## Appendix: Chirp parameter of a dual-drive Mach–Zehnder modulator

**Conventions.** The optical field is $\mathrm{Re}[A(t)e^{i\omega t}]$ with $A=\sqrt{P}\,e^{i\varphi}$, where $P$ is the power in the guide. The instantaneous angular frequency is then $\omega+\varphi'$, and a prime on a function of time means $d/dt$. The chirp parameter is

$$\alpha=\frac{2P\,\varphi'}{P'},\qquad P>0,\quad P'\neq 0 .$$

A positive $\alpha$ means that the frequency is raised while the power rises. The phases $p_1$ and $p_2$ are the phases that the two arms add to $A$. They include the static bias, and they are taken at the moment when the light reaches the combiner. Their sum and difference are $\Sigma=p_1+p_2$ and $\Delta=p_1-p_2$. The arms are lossless, and the splitter and the combiner are lossless and balanced.

### Problem 1. Power and phase at the output

A constant field $A_0=\sqrt{P_0}>0$ enters the modulator. Find the power and the phase at the output where the two arm fields add.

**Solution.** The splitter puts $A_0/\sqrt2$ into each arm. The combiner delivers the sum of the arm fields divided by $\sqrt2$, so

$$A=\frac{A_0}{2}\left(e^{ip_1}+e^{ip_2}\right).$$

Taking out the mean phase $\Sigma/2$ leaves $e^{i\Delta/2}+e^{-i\Delta/2}=2\cos(\Delta/2)$ in the bracket. Hence

$$A=A_0\,e^{i\Sigma/2}\cos\frac{\Delta}{2},\qquad P=P_0\cos^2\frac{\Delta}{2}.$$

The cosine is real. It adds 0 to the phase where it is positive and $\pi$ where it is negative. Between two zeros of the power this contribution is constant, and

$$\varphi'=\frac{\Sigma'}{2}=\frac{p_1'+p_2'}{2}.$$

The difference of the phases sets the power, and their sum sets the phase.

The second output of the combiner carries the difference of the arm fields divided by $\sqrt2$:

$$A_c=\frac{A_0}{2}\left(e^{ip_1}-e^{ip_2}\right)=iA_0\,e^{i\Sigma/2}\sin\frac{\Delta}{2}.$$

Its power is $P_0\sin^2(\Delta/2)$, and the two output powers add up to $P_0$.

### Problem 2. The chirp parameter

Find $\alpha$ for both outputs in terms of $p_1$, $p_2$ and their rates.

**Solution.** Differentiating the power of the first output gives

$$P'=-P_0\,\Delta'\sin\frac{\Delta}{2}\cos\frac{\Delta}{2}.$$

With $\varphi'=\Sigma'/2$ the definition becomes

$$\alpha=\frac{P_0\,\Sigma'\cos^2(\Delta/2)}{-P_0\,\Delta'\sin(\Delta/2)\cos(\Delta/2)},$$

and therefore

$$\boxed{\;\alpha=-\cot\!\left(\frac{p_1-p_2}{2}\right)\frac{p_1'+p_2'}{p_1'-p_2'}\;}$$

A second route confirms the sign. The logarithmic derivative of $A=\sqrt P\,e^{i\varphi}$ is

$$\frac{A'}{A}=\frac{P'}{2P}+i\varphi'=\frac{P'}{2P}\,(1+i\alpha),$$

so $\alpha$ is the imaginary part of $A'/A$ divided by its real part. The field of Problem 1 gives

$$\frac{A'}{A}=-\frac{\Delta'}{2}\tan\frac{\Delta}{2}+\frac{i\Sigma'}{2},$$

and the quotient of the two parts is the boxed expression.

For the second output the power rises with $\sin^2(\Delta/2)$, while the phase rate is again $\Sigma'/2$. The same steps give

$$\alpha_c=+\tan\!\left(\frac{\Delta}{2}\right)\frac{\Sigma'}{\Delta'},\qquad \alpha\,\alpha_c=-\left(\frac{\Sigma'}{\Delta'}\right)^2 .$$

When $\Sigma'\neq0$, the two outputs have chirp of opposite sign.

### Problem 3. Quadrature and the ratio of the drives

Both arms follow one waveform $v(t)$ with different strengths, $p_j=b_j+c_jv(t)$. Find $\alpha$ at quadrature, where $P=P_0/2$. Then find the drives that give $\alpha=-$0.7 at $\Delta=\pi/2$.

**Solution.** Where $v'\neq0$ and $c_1\neq c_2$, the waveform cancels from the ratio of the rates:

$$\frac{\Sigma'}{\Delta'}=\frac{c_1+c_2}{c_1-c_2}\equiv q,\qquad \alpha=-q\cot\frac{\Delta}{2}.$$

The number $q$ is the drive asymmetry. At half power $\cos^2(\Delta/2)=1/2$, so the cotangent is $+1$ or $-1$. Thus $\alpha=-q$ at $\Delta=\pi/2$, $\alpha=+q$ at $\Delta=-\pi/2$, and at either point

$$|\alpha|=\left|\frac{c_1+c_2}{c_1-c_2}\right|=\left|\frac{p_1'+p_2'}{p_1'-p_2'}\right| .$$

| Drive | $c_2/c_1$ | $q$ | $\alpha$ at $\Delta=\pi/2$ |
|---|---|---|---|
| ideal push-pull | $-1$ | 0 | 0 |
| unequal push-pull | $-1/2$ | $1/3$ | $-1/3$ |
| arm 1 alone | 0 | 1 | $-1$ |
| same direction, unequal | $1/2$ | 3 | $-3$ |

With arm 2 alone, $c_1=0$ and $q=-1$, so $\alpha=+1$ at $\Delta=\pi/2$. With $c_1=c_2$ the difference $\Delta$ is constant and $P'=0$. The device is then a phase modulator, and $\alpha$ is undefined.

The identity $(c_1-c_2)^2-(c_1+c_2)^2=-4c_1c_2$ orders these cases. Drives of opposite sign give $|q|<1$, a single drive gives $|q|=1$, and unequal drives of the same sign give $|q|>1$.

The plot below shows $\alpha=-q\cot(\Delta/2)$ against the phase difference $\Delta$, with the drive asymmetry $q$ held fixed along each curve. At quadrature, $\Delta=\pi/2$, each curve passes through $-q$. Towards $\Delta=\pi$, where the power vanishes, all of them tend to zero, while towards smaller $\Delta$ the magnitude of $\alpha$ grows for every drive except ideal push-pull.

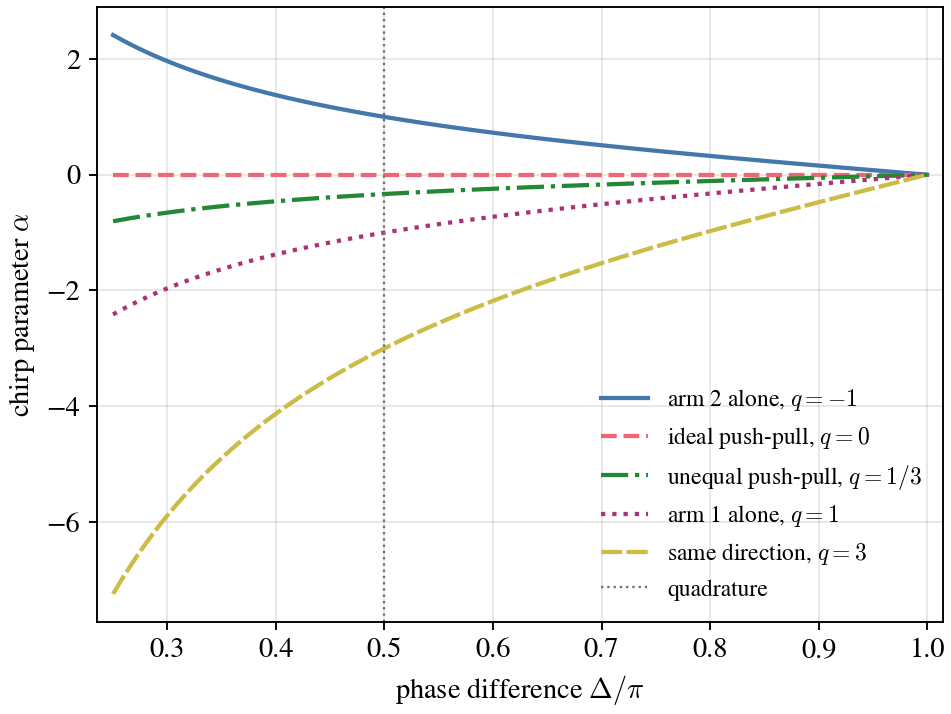

For the required chirp, $q=$ 0.7. Let $\Delta$ change by $\pi$. The phase of arm 1 then changes by $\pi(1+q)/2$ and that of arm 2 by $-\pi(1-q)/2$. These changes have the difference $\pi$ and the sum $\pi q$. Their values are 0.850$\,\pi$ and −0.150$\,\pi$, and the drive ratio is $c_2/c_1=$ −0.176.

### Problem 4. Small signals: sidebands and dispersion

A small drive $v=V_m\cos\Omega t$ acts around a bias point with $P>0$ and $dP/dv\neq0$. To first order in $V_m$ the power is $P_b(1+m\cos\Omega t)$.

(a) Find the power in the two sidebands.

(b) Both sidebands then pass a lossless dispersive line that multiplies each of them by $e^{-i\theta}$ relative to the carrier. Find the detected modulation index.

**Solution.** (a) The logarithmic derivative of Problem 2, taken with respect to $v$, turns a small relative change $\delta P/P$ into the field change $\delta A/A=\tfrac12(1+i\alpha)\,\delta P/P$. With $\delta P/P=m\cos\Omega t$ and the bias field $A_b$,

$$A=A_b\left[1+\frac m2(1+i\alpha)\cos\Omega t\right].$$

The cosine splits into two exponentials, so each sideband has the relative amplitude $\tfrac m4(1+i\alpha)$. Together they carry the fraction

$$\frac{m^2}{8}\,(1+\alpha^2)$$

of the carrier power. For equal $m$, single-arm drive at quadrature puts twice as much power into the sidebands as ideal push-pull drive.

(b) The factor $1+i\alpha$ becomes $(1+i\alpha)e^{-i\theta}$. The power to first order in $m$ contains twice the real part of the field change, so the modulation index becomes

$$m\,\bigl|\mathrm{Re}\,[(1+i\alpha)e^{-i\theta}]\bigr|=m\,|\cos\theta+\alpha\sin\theta| .$$

As $\theta$ grows from zero, the detected signal first vanishes at $\theta=\pi/2$ for $\alpha=0$, at $\theta=\pi/4$ for $\alpha=-1$, and at $\theta=3\pi/4$ for $\alpha=+1$. The sign of the chirp thus decides on which side of $\pi/2$ the signal is lost.

### Problem 5. Large signals: the phase gathered in one transition

The difference $\Delta$ rises monotonically from 0 to $\pi$, so the power falls from $P_0$ to zero. The drive asymmetry $q$ is constant. Find $\alpha$ as a function of power and the phase change of the output.

**Solution.** On this branch $\cot(\Delta/2)=\sqrt{P/(P_0-P)}$, and hence

$$\alpha=-q\sqrt{\frac{P}{P_0-P}} .$$

For $q\ne0$ its magnitude passes $|q|$ at half power, tends to zero with the power, and grows without bound as $P\to P_0$. The phase change stays finite. From $\varphi'=(\alpha/2)P'/P$, a fall from $P_i$ to $P_f$ gives

$$\delta\varphi=\frac q2\int_{P_f}^{P_i}\frac{dP}{\sqrt{P(P_0-P)}}
=q\left[\arccos\sqrt{\frac{P_f}{P_0}}-\arccos\sqrt{\frac{P_i}{P_0}}\right].$$

This agrees with $\delta\varphi=q\,\delta\Delta/2$, which follows from $\Sigma'=q\Delta'$. The complete transition gives $\delta\varphi=q\pi/2$. The part between the power fractions 0.9 and 0.1 gives 0.927 rad times $q$.

### Problem 6. Symmetric electrodes on an x-cut film

Consider a model of an x-cut thin-film lithium niobate modulator. The crystal $x$ axis is normal to the film, the $z$ axis lies in the film across the waveguides, and the light travels along $y$. A signal electrode covers $|z|<a$, and two grounds cover $|z|>b$. The arms run in the two gaps at $z=+z_0$ and $z=-z_0$. Find the chirp parameter under these premises:

- The phase of each arm shifts in proportion to the field component $E_z$, averaged over the optical mode. The signed coefficient is the same in both arms.
- The modes of the two arms are mirror images of each other.
- The permittivity distribution and the electrodes are unchanged by the reflection $z\to-z$.
- The transverse field is quasi-static, and light and drive travel alike along both arms.

**Solution.** Let $\psi(x,z)$ be the potential for signal voltage $v$ and grounded outer electrodes. The reflected function $\psi(x,-z)$ solves the same field equation with the same electrode potentials. The solution is unique, so $\psi(x,-z)=\psi(x,z)$. Differentiation gives

$$E_z(x,-z)=-E_z(x,z).$$

The averages over the two mirrored modes are therefore equal and opposite. Both arms see the same voltage waveform, and their phases are $p_1=b_1+c_1v(t)$ and $p_2=b_2-c_1v(t)$. Hence

$$p_1'+p_2'=0,\qquad q=0,\qquad \alpha=0$$

at each bias and each drive level for which $\alpha$ is defined. One signal electrode supplies ideal push-pull drive, because the field points away from it on one side and along the opposite direction on the other. The static phases $b_1$ and $b_2$ choose the bias point and leave this result unchanged.

### Problem 7. The field in the gaps

Take the electrodes of Problem 6 as thin perfect conductors in the plane $x=0$. The regions above and below are modelled as uniform half-spaces with scalar permittivities. Find $E_z$ in the gaps.

**Solution.** In the upper half-space let $\zeta=z+ix$. The combination $E_z-iE_x$ of a field that obeys Laplace's equation is an analytic function of $\zeta$. Try

$$E_z-iE_x=\frac{C}{\sqrt{(\zeta^2-a^2)(b^2-\zeta^2)}},$$

with the positive root in the right gap. On the electrodes the root is imaginary, so $E_z=0$ there, as a conductor requires. In the gaps it is real, so $E_x=0$. The mirror image of this field fills the lower half-space and joins it without charge in the gaps. On the way from the right gap to the left one, above the signal electrode, the root changes sign. The field is thus odd in $z$, and both grounds have the same potential.

The constant $C$ follows from the voltage. The substitution $z^2=b^2-(b^2-a^2)\sin^2\vartheta$ gives

$$v=\int_a^bE_z\,dz=\frac Cb\int_0^{\pi/2}\frac{d\vartheta}{\sqrt{1-\mu\sin^2\vartheta}}=\frac{C\,K(\mu)}{b},\qquad \mu=1-\frac{a^2}{b^2},$$

where $K(\mu)$ is the complete elliptic integral of the first kind with parameter $\mu$. In the right gap

$$E_z=\frac{b\,v}{K(\mu)}\,G(z),\qquad G(z)=\frac{1}{\sqrt{(z^2-a^2)(b^2-z^2)}} .$$

For $a=$ 10 µm and $b=$ 15 µm, the field at the gap centre is 0.633 times $v/(b-a)$.

### Problem 8. Chirp of the model modulator with and without a lateral offset

Both waveguides of the modulator are displaced by the same distance $d$ along $+z$ relative to the electrodes. The phase shift of each arm is modelled as proportional to $E_z$ of Problem 7 at the mode centre. Use the electrodes of Problem 7, $z_0=(a+b)/2$ and $d=$ 0.2 µm. The drive is $v=V_0\sin(2\pi ft)$ with $V_0=$ 0.5 V and $f=$ 40 GHz around $\Delta=\pi/2$. The half-wave voltage, which changes $\Delta$ by $\pi$, is assumed to be $V_\pi=$ 2 V. Find the chirp parameter at quadrature and the peak optical frequency shift. Compare them with the aligned device and with single-arm drive at the same $\Delta(t)$.

**Solution.** The arms now lie at $z_0+d$ and $-(z_0-d)$. Their strengths are proportional to $G(z_0+d)$ and $-G(z_0-d)$, so

$$q=\frac{G(z_0+d)-G(z_0-d)}{G(z_0+d)+G(z_0-d)}
= d\,\frac{d\ln G}{dz}\bigg|_{z_0}+O(d^3).$$

The logarithm of $G$ is $-\tfrac12$ times the sum of the logarithms of $z-a$, $z+a$, $b-z$ and $b+z$. At the gap centre the contributions of $z-a$ and $b-z$ to the slope cancel. The other two leave

$$q\simeq-d\left(\frac1{3a+b}+\frac1{a+3b}\right).$$

The full quotient gives $q=$ −0.00808, and the linear formula gives −0.00808. At $\Delta=\pi/2$ the chirp parameter is $\alpha=-q=$ 0.00808.

The frequency shift is $\varphi'/2\pi=q\Delta'/4\pi$. The largest $|\Delta'|$ is $2\pi^2fV_0/V_\pi$, reached as $v$ passes zero, and therefore

$$|\delta\nu|_{\max}=|q|\,\frac{\pi fV_0}{2V_\pi}.$$

| Device | Magnitude of $\alpha$ at quadrature | Peak frequency shift (GHz) |
|---|---|---|
| symmetric electrodes, aligned | 0 | 0 |
| symmetric electrodes, offset arms | 0.00808 | 0.127 |
| single-arm drive | 1 | 15.7 |

The power follows $\Delta(t)$ alone, so all three cases have the same ratio of highest to lowest power, 7.66 dB.

The linear term can be removed by the position of the arms. The slope of $\ln G$ vanishes where $z^2-a^2=b^2-z^2$, that is, at

$$z_0=\sqrt{\frac{a^2+b^2}{2}} .$$

For the model electrodes this is 12.7 µm from the centre of the signal electrode, compared with 12.5 µm for the gap centre. With the arms designed for this position, the same offset $d$ gives $|q|=$ 5.26 × 10⁻⁵, less than a hundredth of the value at the gap centre. In the aligned device both positions give $\alpha=0$, by the symmetry shown in Problem 6.